# The Breit factor of hydrogenic s states and the difference $D_{21}$

## 1. Premises and notation

1. One electron of mass $m$ and charge $-e$ ($e>0$) obeys the Dirac equation in the unquantised field of the nucleus. Units are SI.
2. The nucleus is an infinitely heavy point at the origin, with charge $Ze$, spin $I\ge 1/2$ and magnetic moment operator $\boldsymbol\mu=\mu\,\mathbf I/I$. Angular momenta are in units of $\hbar$. From Section 8 on, the moment is also allowed a finite extent.
3. The magnetic coupling is treated in first-order perturbation theory.
4. The Coulomb coupling $\xi=Z\alpha$, with $\alpha$ the fine-structure constant, satisfies $0<\xi<\sqrt3/2$. Equivalently, $\gamma=\sqrt{1-\xi^2}$ lies between $1/2$ and $1$.

The substitution $\mathbf p\to\mathbf p+e\mathbf A$ gives $H=H_0+H'$ with

$$H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2-\frac{\xi\hbar c}{r},\qquad H'=ec\,\boldsymbol\alpha\cdot\mathbf A,\qquad \mathbf A=\frac{\mu_0}{4\pi}\,\frac{\boldsymbol\mu\times\hat{\mathbf r}}{r^2}. \tag{1}$$

In the standard representation $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its off-diagonal blocks, and $\beta=\mathrm{diag}(1,1,-1,-1)$. Lengths are scaled as $x=r/\ell$ with $\ell=\hbar/mc$. Eigenvalues of $H_0$ are written $\varepsilon mc^2$, rest energy included.

An $ns$ level has electronic angular momentum $J=1/2$, so the total angular momentum is $F=I\pm\tfrac12$. The quantities sought are

$$\Delta E_n=E_{ns}\left(F=I+\tfrac12\right)-E_{ns}\left(F=I-\tfrac12\right),\qquad D_{21}=8\,\Delta E_2-\Delta E_1 .$$

## 2. Radial equations

Write an $s$ state as

$$\psi_\chi=\frac{1}{\sqrt{4\pi}\,x}\begin{pmatrix}P(x)\,\chi\\ -iQ(x)\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi\end{pmatrix},\qquad \int_0^\infty (P^2+Q^2)\,dx=1, \tag{2}$$

with real $P$, $Q$ and a constant unit two-spinor $\chi$. The scalar $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $\mathbf J$, so $\mathbf J$ acts on these states as $\boldsymbol\sigma/2$ acts on $\chi$.

For any radial function $f(x)$,

$$\boldsymbol\sigma\cdot\nabla\,(f\chi)=f'\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi,\qquad \boldsymbol\sigma\cdot\nabla\,\big(f\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi\big)=\Big(f'+\frac{2f}{x}\Big)\chi .$$

With these, the lower and upper halves of $H_0\psi=\varepsilon mc^2\psi$ become

$$P'=-\frac{\kappa}{x}P+\Big(\varepsilon+1+\frac{\xi}{x}\Big)Q,\qquad Q'=\frac{\kappa}{x}Q-\Big(\varepsilon-1+\frac{\xi}{x}\Big)P, \tag{3}$$

where $\kappa=-1$. The symbol $\kappa$ is kept because Section 5 differentiates with respect to it.

## 3. The splitting as a radial integral

Both $\boldsymbol\alpha$ and $\mathbf A$ are odd under parity, so $H'$ is even and does not connect an $s_{1/2}$ level to a $p_{1/2}$ level of the same energy. The first-order shifts are therefore the eigenvalues of $H'$ within the $ns$ level.

**Current.** The matrix $\boldsymbol\alpha$ couples the upper and lower halves of (2). The commutator $[\boldsymbol\sigma,\boldsymbol\sigma\cdot\hat{\mathbf r}]=2i\,\hat{\mathbf r}\times\boldsymbol\sigma$ gives

$$\psi_{\chi'}^\dagger\,\boldsymbol\alpha\,\psi_\chi=\frac{-iPQ}{4\pi x^2}\,\chi'^\dagger[\boldsymbol\sigma,\boldsymbol\sigma\cdot\hat{\mathbf r}]\chi=\frac{PQ}{2\pi x^2}\,\chi'^\dagger(\hat{\mathbf r}\times\boldsymbol\sigma)\chi .$$

**Angles.** The scalar product with $\mathbf A$ contains

$$(\hat{\mathbf r}\times\boldsymbol\sigma)\cdot(\boldsymbol\mu\times\hat{\mathbf r})=-\boldsymbol\sigma\cdot\boldsymbol\mu+(\boldsymbol\sigma\cdot\hat{\mathbf r})(\boldsymbol\mu\cdot\hat{\mathbf r}).$$

The directional average of $\hat r_i\hat r_j$ is $\delta_{ij}/3$, so this expression averages to $-\tfrac23\,\boldsymbol\sigma\cdot\boldsymbol\mu$. Integrate with the volume element $4\pi x^2dx$ and use $ec=2\mu_B/\ell$, where $\mu_B=e\hbar/2m$. Within the level, $H'$ acts as

$$H_{\rm eff}=-\frac{2\mu_0\mu_B}{3\pi\ell^3}\,K_n\;\boldsymbol\sigma\cdot\boldsymbol\mu,\qquad K_n=\int_0^\infty\frac{PQ}{x^2}\,dx. \tag{4}$$

**Spins.** The operator $\boldsymbol\sigma\cdot\mathbf I=2\,\mathbf J\cdot\mathbf I$ has eigenvalues $F(F+1)-I(I+1)-\tfrac34$. These are $I$ for $F=I+\tfrac12$ and $-(I+1)$ for $F=I-\tfrac12$. Their difference is $2I+1$, so

$$\Delta E_n=-\frac{2\mu_0\mu_B\,\mu}{3\pi\ell^3}\,\frac{2I+1}{I}\,K_n. \tag{5}$$

## 4. The Fermi value

Take $\xi\to0$ at fixed $\xi x=Zr/a_0$, where $a_0=\ell/\alpha$ is the Bohr radius. Then $\varepsilon+1+\xi/x\to2$, and $P/x$ tends to the Schrödinger radial function $R_n(x)$, for which $R_n(0)^2=4\xi^3/n^3$. The first of equations (3) becomes $Q/x=R_n'/2$. In this limit

$$K_n\simeq\frac12\int_0^\infty R_nR_n'\,dx=-\frac{R_n(0)^2}{4}=-\frac{\xi^3}{n^3}.$$

Inserted in (5), this gives the splitting $E_F/n^3$, with the Fermi energy

$$E_F=\frac{2\mu_0\mu_B\,\mu}{3\pi}\,\frac{2I+1}{I}\,\frac{Z^3}{a_0^3}=\frac23\,\frac{2I+1}{I}\,\frac{\mu}{\mu_N}\,\frac{m}{m_p}\,Z^3\alpha^4mc^2. \tag{6}$$

Here $m_p$ is the proton mass and $\mu_N=e\hbar/2m_p$; the second form uses $\alpha=\mu_0e^2c/4\pi\hbar$. The energy $E_F$ has the sign of $\mu$.

Define the **Breit factor** $B_n$ as the ratio of the Dirac splitting to the Fermi value:

$$\Delta E_n=\frac{E_F}{n^3}\,B_n,\qquad B_n=-\frac{n^3K_n}{\xi^3}. \tag{7}$$

## 5. The spectrum and its derivative with respect to $\kappa$

In this section $\kappa$ is a real parameter near $-1$. For a bound state put $\lambda=\sqrt{1-\varepsilon^2}$ and

$$P=e^{-\lambda x}\sum_{k\ge0}P_k\,x^{\gamma+k},\qquad Q=e^{-\lambda x}\sum_{k\ge0}Q_k\,x^{\gamma+k},$$

with the exponent $\gamma$ to be determined. Equal powers of $x$ in (3) give, with $P_{-1}=Q_{-1}=0$,

$$\begin{aligned}(\gamma+k+\kappa)P_k-\xi Q_k&=\lambda P_{k-1}+(1+\varepsilon)Q_{k-1},\\ \xi P_k+(\gamma+k-\kappa)Q_k&=(1-\varepsilon)P_{k-1}+\lambda Q_{k-1}.\end{aligned} \tag{8}$$

**Origin.** At $k=0$ the determinant must vanish, so $\gamma^2=\kappa^2-\xi^2$. Since $|\gamma|>1/2$, the negative root is not square integrable. The positive root is, at $\kappa=-1$, the $\gamma$ of premise 4, and then

$$\frac{Q_0}{P_0}=\frac{\gamma-1}{\xi}=-\frac{\xi}{1+\gamma} \tag{9}$$

for every $n$. The integrand of $K_n$ thus behaves as $x^{2\gamma-2}$ at the origin. It is integrable because $\gamma>1/2$.

**Infinity.** The first right-hand side in (8) is $(1+\varepsilon)/\lambda$ times the second. Hence for every $k$

$$\lambda\big[(\gamma+k+\kappa)P_k-\xi Q_k\big]=(1+\varepsilon)\big[\xi P_k+(\gamma+k-\kappa)Q_k\big]. \tag{10}$$

If the series does not end, (10) gives $Q_k/P_k\to\lambda/(1+\varepsilon)$, and (8) then gives $P_k/P_{k-1}\simeq2\lambda/k$. The sums grow like $e^{2\lambda x}$ and the solution cannot be normalised. So the series ends at some $k=n_r$.

The right-hand sides of (8) must then vanish at $k=n_r+1$, which requires $Q_{n_r}=-\lambda P_{n_r}/(1+\varepsilon)$. Insert this in (10): the terms in $\kappa$ cancel and leave $\lambda(n_r+\gamma)=\xi\varepsilon$. With $\lambda^2+\varepsilon^2=1$,

$$\varepsilon=\frac{n_r+\gamma}{N_n},\qquad \lambda=\frac{\xi}{N_n},\qquad N_n=\sqrt{(n_r+\gamma)^2+\xi^2}. \tag{11}$$

The value $n_r=0$ is allowed: for $\kappa<0$ the termination condition and the $k=0$ equations give the same ratio $Q_0/P_0=(\gamma+\kappa)/\xi$. The principal quantum number is $n=n_r+1$.

**Derivative.** Equations (3) are the eigenvalue problem, with eigenvalue $\varepsilon$ and eigenvector $(P,Q)$, of

$$\hat h=\begin{pmatrix}1-\xi/x&-d/dx+\kappa/x\\ d/dx+\kappa/x&-1-\xi/x\end{pmatrix}.$$

This operator is symmetric on functions that vanish at $0$ and $\infty$. The eigenfunctions and their $\kappa$ derivatives do so, the latter as $x^\gamma\ln x$ at the origin. The Hellmann–Feynman theorem therefore applies and gives $\partial\varepsilon/\partial\kappa=\int_0^\infty 2PQ\,dx/x$.

From (11), $\partial\varepsilon/\partial\gamma=\xi^2/N_n^3$ at fixed $\xi$ and $n_r$. Also $\partial\gamma/\partial\kappa=\kappa/\gamma$. At $\kappa=-1$,

$$\int_0^\infty\frac{2PQ}{x}\,dx=-\frac{\xi^2}{\gamma N_n^3}. \tag{12}$$

## 6. The hyperfine integral from moment relations

Set $\kappa=-1$ from here on, and define

$$u=P^2+Q^2,\qquad v=P^2-Q^2,\qquad w=2PQ.$$

Differentiate each and substitute (3):

$$u'=\frac{2v}{x}+2w,\qquad v'=\frac{2u}{x}+2\Big(\varepsilon+\frac{\xi}{x}\Big)w,\qquad w'=2u-2\Big(\varepsilon+\frac{\xi}{x}\Big)v. \tag{13}$$

Let $U_j$, $V_j$, $W_j$ be the integrals of $u/x^j$, $v/x^j$, $w/x^j$ from $0$ to $\infty$. The target is $K_n=W_2/2$, and $W_1$ is known from (12).

**Step 1.** Integrate the first two of equations (13). The left-hand sides give zero, because $u$ and $v$ vanish at both ends:

$$0=V_1+W_0,\qquad 0=U_1+\varepsilon W_0+\xi W_1 .$$

Eliminating $W_0$ gives

$$U_1-\varepsilon V_1=-\xi W_1. \tag{14}$$

**Step 2.** Divide all three of equations (13) by $x$ and integrate. By parts, $\int_0^\infty u'\,dx/x=U_2$, and likewise for $v$ and $w$. The boundary terms at the origin go as $x^{2\gamma-1}$ and vanish by premise 4. Thus

$$\begin{aligned}U_2&=2V_2+2W_1,\\ V_2&=2U_2+2\varepsilon W_1+2\xi W_2,\\ W_2&=2(U_1-\varepsilon V_1)-2\xi V_2=-2\xi W_1-2\xi V_2,\end{aligned}$$

where the last line uses (14).

**Step 3.** Insert the first line in the second:

$$-3V_2=(4+2\varepsilon)W_1+2\xi W_2 .$$

Multiply the third line by 3 and substitute this:

$$(3-4\xi^2)\,W_2=2\xi(1+2\varepsilon)\,W_1 .$$

Since $3-4\xi^2=4\gamma^2-1$, equation (12) gives

$$K_n=-\frac{\xi^3\,(1+2\varepsilon)}{N_n^3\,\gamma\,(4\gamma^2-1)}. \tag{15}$$

## 7. The Breit factor

Equations (7) and (15) give, for every $ns$ level,

$$\boxed{B_n=\frac{n^3\,(1+2\varepsilon)}{N_n^3\,\gamma\,(4\gamma^2-1)}} \tag{16}$$

**1s.** Here $n_r=0$, $N_1=1$ and $\varepsilon=\gamma$. The factor $1+2\gamma$ cancels:

$$B_1=\frac{1}{\gamma(2\gamma-1)}. \tag{17}$$

**2s.** Here $n_r=1$. Write $N$ for $N_2$. Then $N^2=(1+\gamma)^2+\xi^2=2(1+\gamma)$ and $\varepsilon=N/2$, so

$$B_2=\frac{8\,(1+N)}{N^3\,\gamma\,(4\gamma^2-1)},\qquad N=\sqrt{2(1+\gamma)}. \tag{18}$$

**Expansion.** Through order $\xi^2$, $\gamma=1-\xi^2/2$, $N_n^2=n^2-(n-1)\xi^2$ and $\varepsilon=1-\xi^2/2n^2$. To this order (16) is the product of the four factors

$$\frac{n^3}{N_n^3}=1+\frac{3(n-1)}{2n^2}\xi^2,\qquad \frac{1+2\varepsilon}{3}=1-\frac{\xi^2}{3n^2},$$

$$\frac1\gamma=1+\frac{\xi^2}{2},\qquad \frac{3}{4\gamma^2-1}=1+\frac43\xi^2 .$$

Adding the coefficients of $\xi^2$ gives

$$B_n=1+\Big(\frac{11}{6}+\frac{3}{2n}-\frac{11}{6n^2}\Big)\xi^2+O(\xi^4). \tag{19}$$

So $B_n\to1$ as $\xi\to0$, in agreement with Section 4. For $n=1$ and $n=2$,

$$B_1=1+\tfrac32(Z\alpha)^2+O(\xi^4),\qquad B_2=1+\tfrac{17}{8}(Z\alpha)^2+O(\xi^4).$$

## 8. The difference $D_{21}$

By (7), the weight 8 removes the factor $1/n^3$ of the $2s$ splitting. The Fermi terms cancel, and $\tfrac{17}{8}-\tfrac32=\tfrac58$:

$$\boxed{D_{21}=(B_2-B_1)\,E_F=\Big[\tfrac58(Z\alpha)^2+O(\xi^4)\Big]E_F} \tag{20}$$

### Contact terms cancel

Add a nuclear term $\Lambda\,\delta^3(\mathbf r)\,\boldsymbol\sigma\cdot\mathbf I$, with $\Lambda$ independent of the electron state, and take it in first order with Schrödinger functions. Their density at the origin is $Z^3/\pi n^3a_0^3$, so

$$\delta\Delta E_n=\Lambda\,(2I+1)\,\frac{Z^3}{\pi n^3a_0^3},\qquad \delta D_{21}=8\,\delta\Delta E_2-\delta\Delta E_1=0. \tag{21}$$

This holds for any value of $\Lambda$.

### A short-range term with Dirac functions

The Dirac density diverges as $x^{2\gamma-2}$ at the origin, so here the nuclear term needs a finite range. Keep the point charge, and spread the moment with a spherically symmetric density inside a radius $r_m=\ell x_m$.

By the shell theorem, $\mathbf A$ in (1) is multiplied by $\phi(x)$, the fraction of the moment enclosed within $x$. The angular algebra of Section 3 is unchanged, and the integrand of $K_n$ gains the factor $\phi$. By (7), $B_n$ changes by

$$\delta B_n=\frac{n^3}{\xi^3}\int_0^{x_m}(1-\phi)\,\frac{PQ}{x^2}\,dx. \tag{22}$$

Near the origin $PQ=P_0Q_0\,x^{2\gamma}[1+O(x)]$, and by (9) the ratio $Q_0/P_0$ is the same for all $n$. Let $x_m\to0$ at fixed $\xi$ and fixed shape of the distribution. The remaining integral is common to both states and cancels in the ratio:

$$\frac{\delta B_2}{\delta B_1}\to\rho=\frac{8\,P_0^2(2s)}{P_0^2(1s)}.$$

The coefficients $P_0$ follow from the normalised solutions. With $y=2\lambda x$, the terminating series of (8) read

$$P=C\sqrt{1+\varepsilon}\;y^\gamma e^{-y/2}g(y),\qquad Q=-C\sqrt{1-\varepsilon}\;y^\gamma e^{-y/2}f(y), \tag{23}$$

where

$$1s:\quad g=f=1;\qquad\qquad 2s:\quad g=N-\frac{y}{N-1},\quad f=g+2 .$$

Under the weight $y^{2\gamma}e^{-y}/\Gamma(2\gamma+1)$, the mean and the variance of $y$ both equal $2\gamma+1=N^2-1$. For $2s$, therefore, $g$ and $f$ have means $-1$ and $+1$ and the common variance $(N+1)/(N-1)$. Both have the mean square $2N/(N-1)$. The normalisation in (2) gives

$$C_{1s}^2=\frac{\xi}{\Gamma(2\gamma+1)},\qquad C_{2s}^2=\frac{\xi\,(N-1)}{2N^2\,\Gamma(2\gamma+1)} .$$

Now $P_0^2=C^2(1+\varepsilon)(2\lambda)^{2\gamma}g(0)^2$. With $1+\gamma=N^2/2$,

$$\rho=(N-1)\cdot\frac{N+2}{4}\cdot\frac{16}{N^{2\gamma+2}}. \tag{24}$$

Since $N=2-\xi^2/4+O(\xi^4)$, the three factors contribute $-\tfrac14$, $-\tfrac1{16}$ and $\tfrac12+\ln2$ to the coefficient of $\xi^2$. In the short-range limit, then,

$$\frac{\delta D_{21}}{\delta\Delta E_1}\to\rho-1=\Big(\ln2+\frac{3}{16}\Big)(Z\alpha)^2+O(\xi^4). \tag{25}$$

The cancellation (21) is recovered at order $(Z\alpha)^0$. A short-range shift of the $1s$ splitting enters $D_{21}$ reduced by a factor of order $(Z\alpha)^2$.

## 9. Numerical illustration: $^7\mathrm{Li}^{2+}$

For $Z=3$ the coupling is $\xi$ = 0.021892, and $\gamma$ = 0.9997603. The Breit factors depend on the nucleus through $Z$ alone.

| Quantity | Closed form, (17) and (18) | Through order $\xi^2$, (19) |
|---|---|---|
| $B_1$ | 1.00071938 | 1.00071889 |
| $B_2$ | 1.00101924 | 1.00101843 |
| $B_2-B_1$ | 2.9986 × 10⁻⁴ | 2.9954 × 10⁻⁴ |

For the energies, take a model nucleus that obeys premise 2, with an assumed spin $I$ = 1.5 and an assumed moment of 3.3 $\mu_N$. The frequencies below belong to this model. The splitting is between $F=2$ and $F=1$, and $h$ is Planck's constant.

| Quantity | Equation | Frequency in MHz |
|---|---|---|
| $E_F/h$ | (6) | 30226.10 |
| $\Delta E_1/h$ | (7), (17) | 30247.84 |
| $8\,\Delta E_2/h$ | (7), (18) | 30256.91 |
| $D_{21}/h$ | (20), closed form | 9.063 |
| $\tfrac58(Z\alpha)^2E_F/h$ | (20), leading term | 9.054 |

The closed form exceeds the leading term by 0.11 percent.

How far in $Z$ does the leading term of (20) remain a good estimate of $D_{21}$? The plot compares it with the closed form for a point nucleus, both in units of $E_F$, so that the spin and the moment drop out. The two nearly coincide for light nuclei, but the closed form is larger by 38 percent at $Z$ = 50 and pulls away rapidly as $Z\alpha$ approaches $\sqrt3/2$, where (17) and (18) diverge.

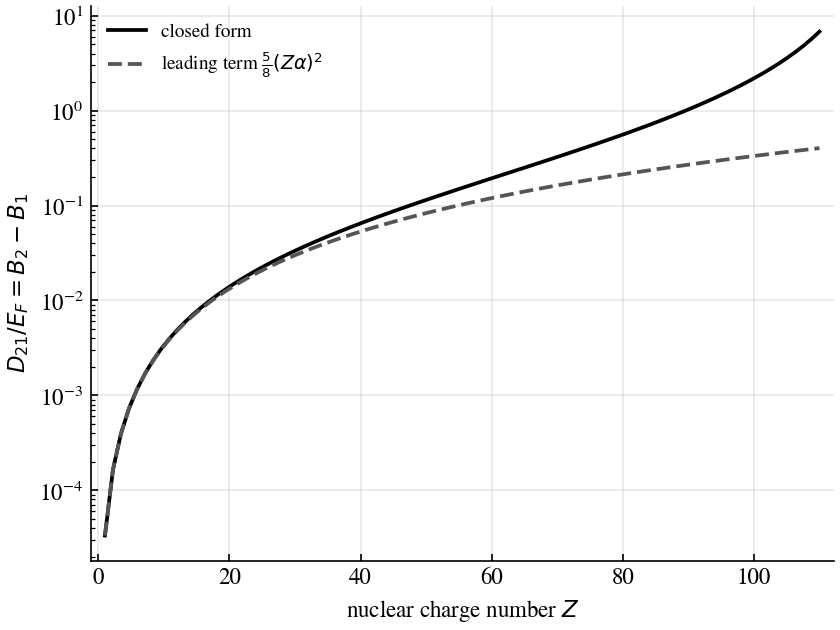

Now place the moment on a thin spherical shell of assumed radius 3 fm, so that $\phi=0$ inside it. Integrating (22) with the functions (23) gives

- $\delta\Delta E_1/h=E_F\,\delta B_1/h$ = −10.3 MHz,
- $\delta D_{21}/h=E_F\,(\delta B_2-\delta B_1)/h$ = −4.58 kHz.

The short-range limit (25), with $\rho-1$ = 4.22 × 10⁻⁴ from (24), gives −4.36 kHz for the second shift. In this model the extent of the moment moves the $1s$ splitting by more than the whole of $D_{21}$, while it changes $D_{21}$ by less than one part in a thousand.